Dear Marta,

A wafer that enters the bath edge first starts with zero wetted area, so a plating current sized for the whole face gives a mean density that grows without bound towards the moment of contact. The problem below puts numbers on this for your gold-seeded wafer and finds the current programme that removes the overshoot.

\section*{Problem}

A circular wafer of diameter $D=100\,\mathrm{mm}$ carries a gold seed on its front face. It is dipped with its face vertical at the constant speed $u=5\,\mathrm{mm/s}$, and its lowest point touches the bath at $t=0$. The target mean current density is $j_0=10\,\mathrm{mA/cm^2}$. Cathodic current is counted as positive.

Take the bath surface as plane and fixed in height. The back face, the rim and the electrical contact are insulated and occupy no area of the front face, so all the current passes through the wetted part of the seed.

\begin{enumerate}
\item[(a)] Find the wetted area $A(t)$ and its early form.
\item[(b)] The supply delivers, from first contact on, the constant current $I_f$ that gives $j_0$ on the fully wetted face. Find the mean density at $0.5$, $1$ and $2\,\mathrm{s}$, and the time at which it has fallen to $10\,j_0$.
\item[(c)] Find the current $I_*(t)$ that holds the mean density at $j_0$, and the largest slew rate it asks of the supply.
\item[(d)] Does a linear ramp from zero to $I_f$ over the entry time remove the overshoot?
\end{enumerate}

\section*{Solution}

\textbf{(a) Wetted area.} Let $R=D/2=50\,\mathrm{mm}$, and let $x=ut$ be the immersed depth along the face. At height $s$ above the lowest point the disk has the chord $2\sqrt{2Rs-s^2}$. Hence, for $0\le x\le 2R$,
\begin{equation}
A=\int_0^x 2\sqrt{2Rs-s^2}\,ds .
\label{eq:area}
\end{equation}
Put $s=R(1-\cos\theta)$. The root becomes $R\sin\theta$ and $ds=R\sin\theta\,d\theta$, so that
\begin{equation}
A=2R^2\int_0^{\varphi}\sin^2\theta\,d\theta
=R^2(\varphi-\sin\varphi\cos\varphi),
\qquad \cos\varphi=1-\frac{ut}{R}.
\label{eq:exact}
\end{equation}
For $x\ll R$ the chord tends to $2\sqrt{2Rs}$, and the integral gives the early area
\begin{equation}
A_e=\frac43\sqrt{2R}\,x^{3/2}
=\frac{4\sqrt2}{3}\,R^2\left(\frac{ut}{R}\right)^{3/2}.
\label{eq:early}
\end{equation}
The two areas can be compared without a series. The exact chord is the early chord times $\sqrt{1-s/2R}$, a factor that lies between $\sqrt{1-x/2R}$ and 1 over the range of integration. Therefore
\begin{equation}
A_e\sqrt{1-\frac{x}{2R}}\le A\le A_e .
\label{eq:bracket}
\end{equation}

At $t=0.5\,\mathrm{s}$ the depth is $x=2.50\,\mathrm{mm}$ and $\varphi=0.31756$ (in radians). Equation~(\ref{eq:exact}) gives
\begin{equation}
A=(5\,\mathrm{cm})^2\,(0.31756-0.29664)
=0.523\,\mathrm{cm^2}.
\end{equation}

\textbf{(b) Constant current.} The full-face current is
\begin{equation}
I_f=j_0\pi R^2
=(10\,\mathrm{mA/cm^2})\,\pi\,(5\,\mathrm{cm})^2
=785\,\mathrm{mA}.
\end{equation}
Charge conservation makes the mean density $\bar j=I_f/A$. The resistance of the gold seed changes how the current is spread over the wetted area, but not this mean. Since a distribution cannot lie everywhere below its own mean, some point of the seed carries at least $\bar j$.

With the early area, the overshoot factor is
\begin{equation}
\frac{\bar j}{j_0}=\frac{\pi R^2}{A_e}
=\frac{3\pi}{4\sqrt2}\left(\frac{R}{ut}\right)^{3/2},
\label{eq:over}
\end{equation}
so the mean density falls as $t^{-3/2}$. The table uses the exact area for $\bar j$ and for the current $I_*$ of part (c).

\begin{center}
\begin{tabular}{cccccc}
$t$ (s) & $x$ (mm) & $A$ (cm$^2$) & $A_e$ (cm$^2$) & $\bar j$ (A/cm$^2$) & $I_*$ (mA)\\
\hline
0.5 & 2.50 & 0.523 & 0.527 & 1.50 & 5.23\\
1 & 5 & 1.47 & 1.49 & 0.535 & 14.7\\
2 & 10 & 4.09 & 4.22 & 0.192 & 40.9
\end{tabular}
\end{center}

At $0.5\,\mathrm{s}$ the mean density is $150$ times the target. At $2\,\mathrm{s}$ the early area exceeds the exact one by $3.2$ per cent, in agreement with the bounds (\ref{eq:bracket}).

The mean density equals $10\,j_0$ when $A=\pi R^2/10$, that is, when
\begin{equation}
\varphi-\sin\varphi\cos\varphi=\frac{\pi}{10} .
\end{equation}
The root is $\varphi=0.8134$, and the time follows as
\begin{equation}
t=\frac{R}{u}(1-\cos\varphi)
=\frac{50\,\mathrm{mm}}{5\,\mathrm{mm/s}}\times 0.3130
=3.13\,\mathrm{s}.
\end{equation}
Equation~(\ref{eq:over}) would give $3.03\,\mathrm{s}$. This is earlier, because $A_e$ overstates the wetted area.

\textbf{(c) Constant mean density.} The required current is the target density times the wetted area:
\begin{equation}
I_*(t)=j_0A(t),\qquad
I_*(t)\simeq \frac43\,j_0\sqrt{2R}\,(ut)^{3/2}\quad(ut\ll R).
\label{eq:program}
\end{equation}
It starts from zero and rises as $t^{3/2}$. The last column of the table gives its values. Differentiating the area integral (\ref{eq:area}) with $x=ut$ gives the slew rate
\begin{equation}
\frac{dI_*}{dt}=2j_0u\sqrt{2Rx-x^2},
\end{equation}
which is the target density times the speed times the chord at the bath surface. It peaks at half immersion, $x=R$, where
\begin{equation}
\left.\frac{dI_*}{dt}\right|_{\max}=2j_0uR
=2\,(10\,\mathrm{mA/cm^2})(0.500\,\mathrm{cm/s})(5\,\mathrm{cm})
=50\,\mathrm{mA/s}.
\end{equation}
After full immersion, at $t=2R/u=20\,\mathrm{s}$, the current stays at $I_f$.

\textbf{(d) Linear ramp.} Let $I=I_f\,ut/(2R)$, which reaches $I_f$ at full immersion. Multiplying equation~(\ref{eq:over}) by $ut/(2R)$ gives the early overshoot factor
\begin{equation}
\frac{\bar j}{j_0}=\frac{3\pi}{8\sqrt2}\left(\frac{R}{ut}\right)^{1/2}.
\end{equation}
The divergence is weaker, but it remains. At $0.5\,\mathrm{s}$ the exact area gives a factor of $3.75$, against $150$ at constant current.

How much of the overshoot does the ramp remove, and for how long does the rest persist? The plot shows $\bar j/j_0$ from the exact area during the first half of the entry, for $D=100\,\mathrm{mm}$ and $u=5\,\mathrm{mm/s}$. The ramp lies far below the constant current at early times, but it comes down to the target only at half immersion, $t=10\,\mathrm{s}$.

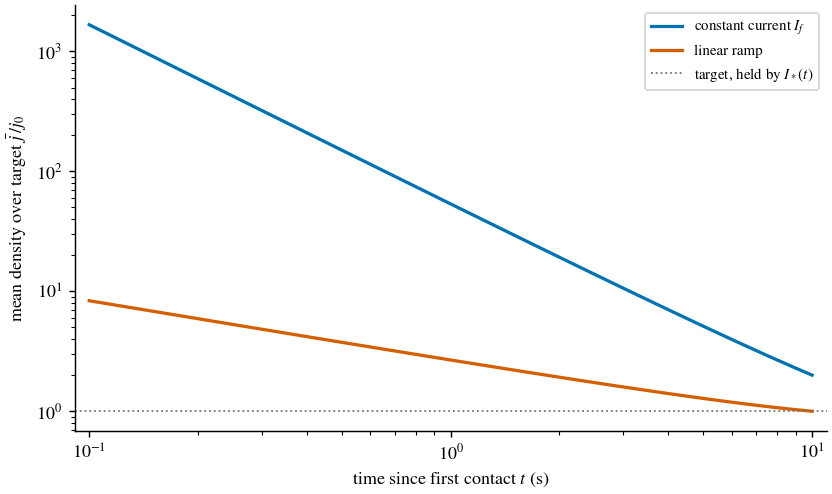

The ramp overshoots throughout the first half of the entry. There the chord at the bath surface grows with depth, so $A(x)$ is convex and lies below the straight line from $A(0)=0$ to $A(R)=\pi R^2/2$. The ramp current is $j_0$ times that line, and so exceeds $I_*$. In the second half the symmetry $A(x)=\pi R^2-A(2R-x)$ reverses the inequality, and the mean density stays below target until full immersion.

\textbf{If you tilt the wafer.} Let the face make an angle $\alpha$ with the bath surface, with $0<\alpha\le 90^\circ$, and let the vertical speed be $v$. The depth along the face is then $x=vt/\sin\alpha$, so every formula above holds with $u=v/\sin\alpha$. At equal $v$ and equal early time, the constant-current overshoot is $(\sin\alpha)^{3/2}$ times that of the vertical dip, while the peak slew rate of $I_*$ is larger by $1/\sin\alpha$.

For your vertical dip, then, programme the supply with $I_*(t)=j_0A(t)$, using the exact area (\ref{eq:exact}), and start its clock at first contact.

Yours,\\
Henrik